# Pull-off of a silicon tip: the Maugis-Dugdale passage from DMT to JKR

I want the largest tensile load that an adhesive tip contact can carry, for any ratio of adhesive stress to elastic stiffness. I solve the contact problem with an Abel transform, scale it, take the two limits, and then put in numbers for a silicon tip on an NbSe$_2$ contact pad.

## 1. Premises and signs

- Both bodies are isotropic, linearly elastic half-spaces as far as their deformation goes. Strains are small and there is no friction. Their plane-strain moduli $M_i=E_i/(1-\nu_i^2)$ combine as $1/E^*=1/M_1+1/M_2$, and I write $K=\tfrac43E^*$.
- The undeformed gap is the paraboloid $r^2/2R$.
- The pressure $p$ is positive in compression. The load $P$ is positive when it pushes the bodies together, and the approach $\delta$ is positive for indentation.
- Where the gap $h$ satisfies $0<h\le h_0$, the surfaces attract with constant stress $\sigma_0$. For $h>h_0$ there is no traction. The work of adhesion is therefore $w=\sigma_0h_0$.
- Contact ($h=0$) fills $r<a$, and the attractive annulus is $a<r<c$. I set
$$m=\frac ca,\qquad s=\sqrt{m^2-1},\qquad \theta=\arctan s=\arccos\frac1m .$$

The gap is $h(r)=r^2/2R-\delta+u(r)$, where $u$ is the summed inward surface displacement.

## 2. From pressure to displacement

The same pressure loads both bodies, so Boussinesq's point-load solution gives
$$u(r)=\frac1{\pi E^*}\int\frac{p(r')}{|\mathbf r-\mathbf r'|}\,d^2r'.$$
For the angular integral I use
$$\int_0^{2\pi}\frac{d\chi}{\sqrt{r^2+r'^2-2rr'\cos\chi}}=4\int_0^{\min(r,r')}\frac{dt}{\sqrt{r^2-t^2}\sqrt{r'^2-t^2}} .$$
With $r_<$ and $r_>$ the smaller and larger radius, the substitution $t=r_<\sin x$ turns the right side into $(4/r_>)$ times the complete elliptic integral of the first kind of modulus $r_</r_>$. Landen's transformation brings the left side to the same form.

Exchanging the order of integration yields
$$\varphi(t)=\int_t^\infty\frac{r\,p(r)\,dr}{\sqrt{r^2-t^2}},\qquad u(r)=\frac4{\pi E^*}\int_0^r\frac{\varphi(t)\,dt}{\sqrt{r^2-t^2}} .$$
Since $\int_0^r dt/\sqrt{r^2-t^2}=\pi/2$, the load is
$$P=2\pi\int_0^\infty r\,p\,dr=4\int_0^\infty\varphi\,dt .$$

## 3. Solving for the stress

Inside the contact $u=\delta-r^2/2R$. This is an Abel equation, whose solution is unique. The integrals of $1$ and $t^2$ against $1/\sqrt{r^2-t^2}$ are $\pi/2$ and $\pi r^2/4$, so
$$\varphi(t)=\frac{E^*}2\left(\delta-\frac{t^2}R\right),\qquad t<a .$$
In the annulus $p=-\sigma_0$, and beyond $c$ it vanishes. Hence
$$\varphi(t)=-\sigma_0\sqrt{c^2-t^2}\quad(a<t<c),\qquad \varphi(t)=0\quad(t>c).$$

What happens at $t=a$? Let $D(t)$ be $\varphi(t)$ minus the inner expression continued to $t>a$. The continued expression reproduces $\delta-r^2/2R$, so for $r>a$
$$h(r)=\frac4{\pi E^*}\int_a^r\frac{D(t)\,dt}{\sqrt{r^2-t^2}} .$$
The inverse Abel transform is
$$p(r)=-\frac2\pi\int_r^\infty\frac{\varphi'(t)\,dt}{\sqrt{t^2-r^2}} .$$
A jump $\Delta=D(a^+)$ adds $-(2/\pi)\Delta/\sqrt{a^2-r^2}$ to the pressure inside the contact.

- If $\Delta>0$, the tension at the edge diverges and exceeds $\sigma_0$.
- If $\Delta<0$, then $h<0$ just outside the edge and the bodies overlap.

I exclude both, so $\Delta=0$:
$$\delta=\frac{a^2}R-\frac{2\sigma_0}{E^*}\sqrt{c^2-a^2}.$$
With this $\delta$, the inverse transform gives for $r<a$
$$p(r)=\frac{2E^*}{\pi R}\sqrt{a^2-r^2}-\frac{2\sigma_0}\pi\arccos\sqrt{\frac{a^2-r^2}{c^2-r^2}} .$$
It tends to $-\sigma_0$ at the edge and nowhere falls below $-\sigma_0$.

I also need the annulus to be the region where $h\le h_0$. For $a<t<c$,
$$D(t)=\frac{E^*}{2R}(t^2-a^2)+\sigma_0\left(\sqrt{c^2-a^2}-\sqrt{c^2-t^2}\right),$$
and for $t>c$ the last root is absent. Thus $D$ is positive and increasing. Writing $t=rx$,
$$h(r)=\frac4{\pi E^*}\int_{a/r}^1\frac{D(rx)\,dx}{\sqrt{1-x^2}},$$
which increases with $r$. The single condition $h(c)=h_0$ therefore fixes the annulus.

## 4. Load and closure

Integrating $\varphi$ and inserting $\delta$,
$$P=2E^*\left(\delta a-\frac{a^3}{3R}\right)-4\sigma_0\int_a^c\sqrt{c^2-t^2}\,dt .$$
The last integral equals $\tfrac12\left(c^2\theta-a\sqrt{c^2-a^2}\right)$, so
$$P=\frac{Ka^3}R-2\sigma_0a^2\left[s+m^2\theta\right].$$

For the gap at $c$ I need
$$\int_a^c\frac{dt}{\sqrt{c^2-t^2}}=\theta,\qquad \int_a^c\frac{t^2\,dt}{\sqrt{c^2-t^2}}=\frac{c^2\theta+a\sqrt{c^2-a^2}}2 .$$
They give
$$h(c)=\frac{a^2}{\pi R}\left[s+(m^2-2)\theta\right]+\frac{4\sigma_0a}{\pi E^*}\left[s\theta-m+1\right]=\frac w{\sigma_0}.$$

Now I scale:
$$A=a\left(\frac K{\pi wR^2}\right)^{1/3},\qquad \bar P=\frac P{\pi wR},\qquad \lambda=2\sigma_0\left(\frac R{\pi wK^2}\right)^{1/3}.$$
Then $2\sigma_0a^2/(\pi wR)=\lambda A^2$ and $16\sigma_0^2a/(3\pi wK)=\tfrac43\lambda^2A$. With the abbreviations
$$f=s+(m^2-2)\theta,\qquad g=s\theta-m+1,$$
the two equations become
$$\boxed{\bar P=A^3-\lambda A^2\left[s+m^2\theta\right],\qquad \frac{\lambda A^2}2f+\frac{4\lambda^2A}3g=1 .}$$

## 5. One parameter runs through all contacts

Differentiation gives
$$\frac{df}{dm}=2\left(\frac sm+m\theta\right)>0,\qquad \frac{dg}{dm}=\frac{m\theta}s+\frac1m-1>0 .$$
The second inequality follows from $\theta>\sin\theta=s/m$. Both functions vanish at $m=1$, so both are positive for $m>1$. The closure is a quadratic in $A$ with one positive root:
$$A=\frac2{b+\sqrt{b^2+2\lambda f}},\qquad b=\frac43\lambda^2g .$$
As $m$ goes from $1$ to infinity, $A$ falls continuously from infinity to zero.

Eliminating $m^2\theta$ with the closure gives a form that I use below:
$$\bar P=A^3-2-2\lambda A^2\theta+\frac83\lambda^2Ag .$$
Since $g>0$ and $\theta<\pi/2$,
$$\bar P\ge A^3-\pi\lambda A^2-2,$$
so $\bar P$ is bounded below and grows without limit at large $A$. By continuity, every load above $\inf\bar P$ has a contact solution, and no load below it has one.

Could a state without contact carry more tension? There the attractive disc $r<c$ has $\varphi=-\sigma_0\sqrt{c^2-t^2}$. For $r<c$,
$$u(r)=-\frac{4\sigma_0}{\pi E^*}\int_0^1\frac{\sqrt{c^2-r^2x^2}}{\sqrt{1-x^2}}\,dx .$$
This increases with $r$; for $r>c$ the integral stops at $x=c/r$ and $u$ still increases. So the gap grows outward, and
$$h(c)-h(0)=\frac{c^2}{2R}+\left(2-\frac4\pi\right)\frac{\sigma_0c}{E^*} .$$
With $h(c)=h_0$ and $h(0)>0$, the left side is less than $h_0$. Hence $c$ is smaller than in the limit $a\to0$ of the contact branch, where $h(0)=0$. The tension $\pi\sigma_0c^2$ is smaller too. The pull-off force under load control is therefore
$$F=-\pi wR\,\inf_{m>1}\bar P .$$

## 6. The limit $\lambda\to0$: DMT

**Curve.** At fixed $A$ the closure forces $m\to\infty$, since its left side would vanish for bounded $m$. There $f/m^2\to\pi/2$ and $g/m\to\pi/2-1$. The first closure term is at most $1$, so $\lambda A^2m^2$ stays bounded, and $\lambda^2Am=\lambda^{3/2}\sqrt{\lambda A^2m^2}\to0$. The form of section 5 then gives
$$\bar P\to A^3-2,\qquad P\to\frac{Ka^3}R-2\pi wR .$$

**Pull-off.** I need the infimum, so I bound it from both sides. The cubic lower bound has its minimum at $A=2\pi\lambda/3$:
$$\inf\bar P\ge-2-\frac{4\pi^3}{27}\lambda^3 .$$
For the upper bound I let $A\to0$ at fixed $\lambda$, with $mA\to C$. The closure becomes
$$\frac\pi4\lambda C^2+\frac43\left(\frac\pi2-1\right)\lambda^2C=1,$$
so $C\le2/\sqrt{\pi\lambda}$ and
$$\inf\bar P\le-2+\frac{16}{3\sqrt\pi}\left(\frac\pi2-1\right)\lambda^{3/2}.$$
Both bounds tend to $-2$. Hence $F\to2\pi wR$.

## 7. The limit $\lambda\to\infty$: JKR

**Curve.** At fixed $A$ each closure term is at most $1$, so $f\to0$ and $m\to1$. For small $s$,
$$f=\frac43s^3+\dots,\qquad g=\frac12s^2+\dots,\qquad \frac{s+m^2\theta}2=s+\dots$$
The second closure term keeps $\lambda s$ bounded. The first term, which behaves as $\tfrac23A^2\lambda s^3$, then vanishes. What remains is $\tfrac23\lambda^2As^2\to1$, or $\lambda s\to\sqrt{3/2}\,A^{-1/2}$, and
$$\bar P\to A^3-\sqrt6\,A^{3/2},\qquad P\to\frac{Ka^3}R-\sqrt{6\pi wKa^3}.$$
With $y=A^{3/2}$ the limit is $y^2-\sqrt6\,y$, whose minimum $-3/2$ lies at $A^3=3/2$.

**Pull-off.** Convergence at each $A$ shows that the limit superior of $\inf\bar P$ is at most $-3/2$. For the other side I use $\tfrac43\lambda^2Ag\le1$ in two ways, after choosing a fixed $m_1>1$.

For $m<m_1$,
$$\bar P\ge A^3-qA^{3/2}\ge-\frac{q^2}4,\qquad q(m)=(s+m^2\theta)\sqrt{\frac3{4g}} .$$
For $m\ge m_1$,
$$\bar P\ge-\frac9{16\lambda^3}\,\frac{s+m^2\theta}{g^2} .$$
The last fraction is bounded on $m\ge m_1$, because it is continuous and has a finite limit at large $m$. This second bound therefore tends to zero as $\lambda\to\infty$. Afterwards I let $m_1\to1$, where $q\to\sqrt6$. The limit inferior is then at least $-3/2$, and
$$F\to\frac32\pi wR .$$

As a check on both ends I minimise the boxed equations numerically, with $A$ from the quadratic:

| $\lambda$ | $F/(\pi wR)$ |
|---|---|
| 0.01 | 1.998 |
| 1 | 1.601 |
| 100 | 1.500 |

## 8. Silicon tip on NbSe$_2$

The tip radius is $R=$ 15 nm. The NbSe$_2$ contact pad is taken to be thick enough to count as a half-space.

**Tip stiffness.** For silicon I use the compiled elastic constants $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). The isotropic model tip gets their Voigt averages:
$$B=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad M_1=\frac{4G(3B+G)}{3B+4G}.$$
The last formula is $E/(1-\nu^2)$ written in terms of the bulk modulus $B$ and shear modulus $G$. It gives $M_1=$ 174 GPa.

**Assumed parameters.** The pad is an isotropic model solid with assumed plane-strain modulus $M_2=$ 40 GPa. I further assume $w=$ 0.2 J/m² and $\sigma_0=$ 1 GPa, which sets the range $h_0=w/\sigma_0=$ 0.200 nm.

**Transition parameter.** The combined modulus is $E^*=$ 32.5 GPa, so $K=$ 43.4 GPa and
$$\lambda=2\sigma_0\left(\frac R{\pi wK^2}\right)^{1/3}$$
comes out as 0.467.

**Pull-off.** I minimise $\bar P$ along the branch of section 5. The minimum lies at $m=$ 2.57 and $A=$ 0.654, which means a contact radius $a=$ 0.970 nm and an outer radius $c=$ 2.49 nm. At $r=c$ the height of a sphere of radius $R$ exceeds the paraboloid by 0.70 percent.

| Load law | Pull-off force (nN) |
|---|---|
| DMT limit, $2\pi wR$ | 18.8 |
| Maugis-Dugdale, this $\lambda$ | 16.3 |
| JKR limit, $\tfrac32\pi wR$ | 14.1 |

The model contact thus releases at $F=$ 1.73 $\pi wR=$ **16.3 nN**, between the two limits.

The scaled pull-off force $F/(\pi wR)$ is plotted against $\lambda$, the only parameter on which it depends. It falls smoothly from the DMT limit to the JKR limit, and the silicon tip, at $\lambda=$ 0.467, lies on the slope between them.

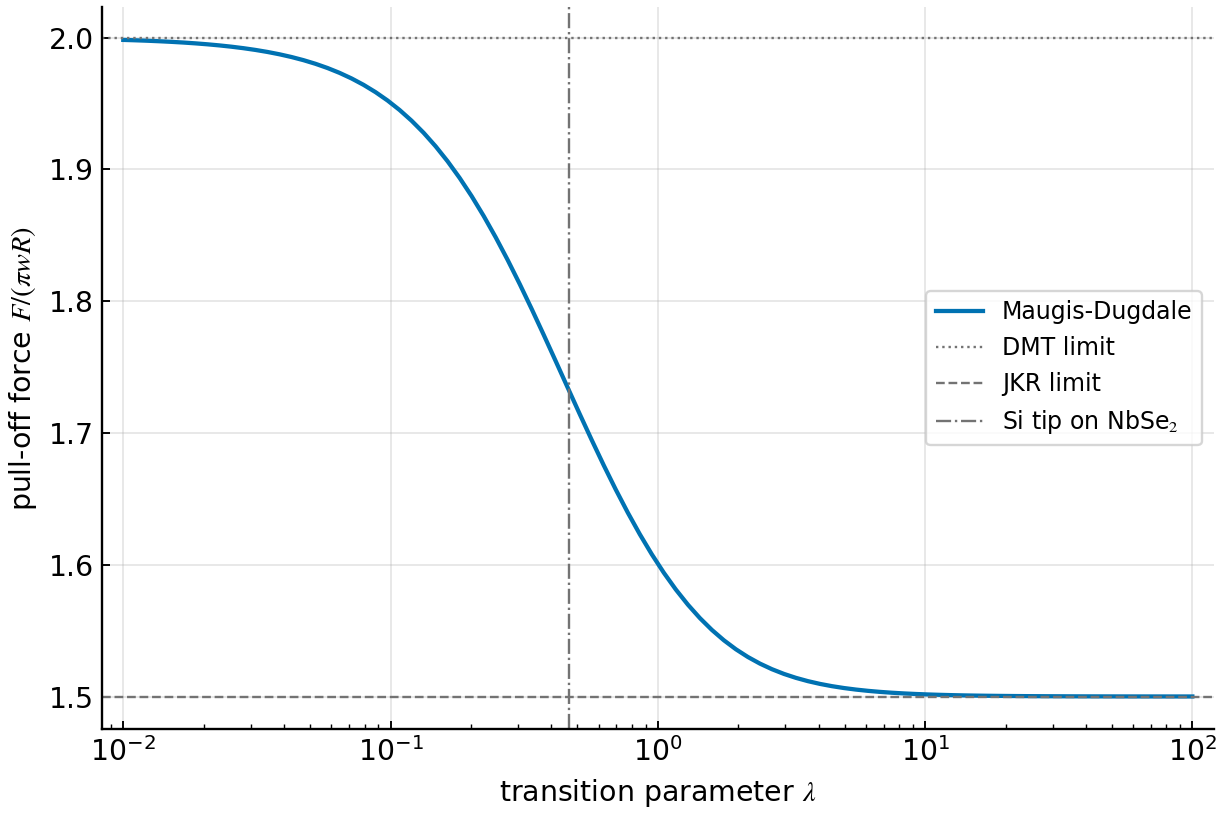

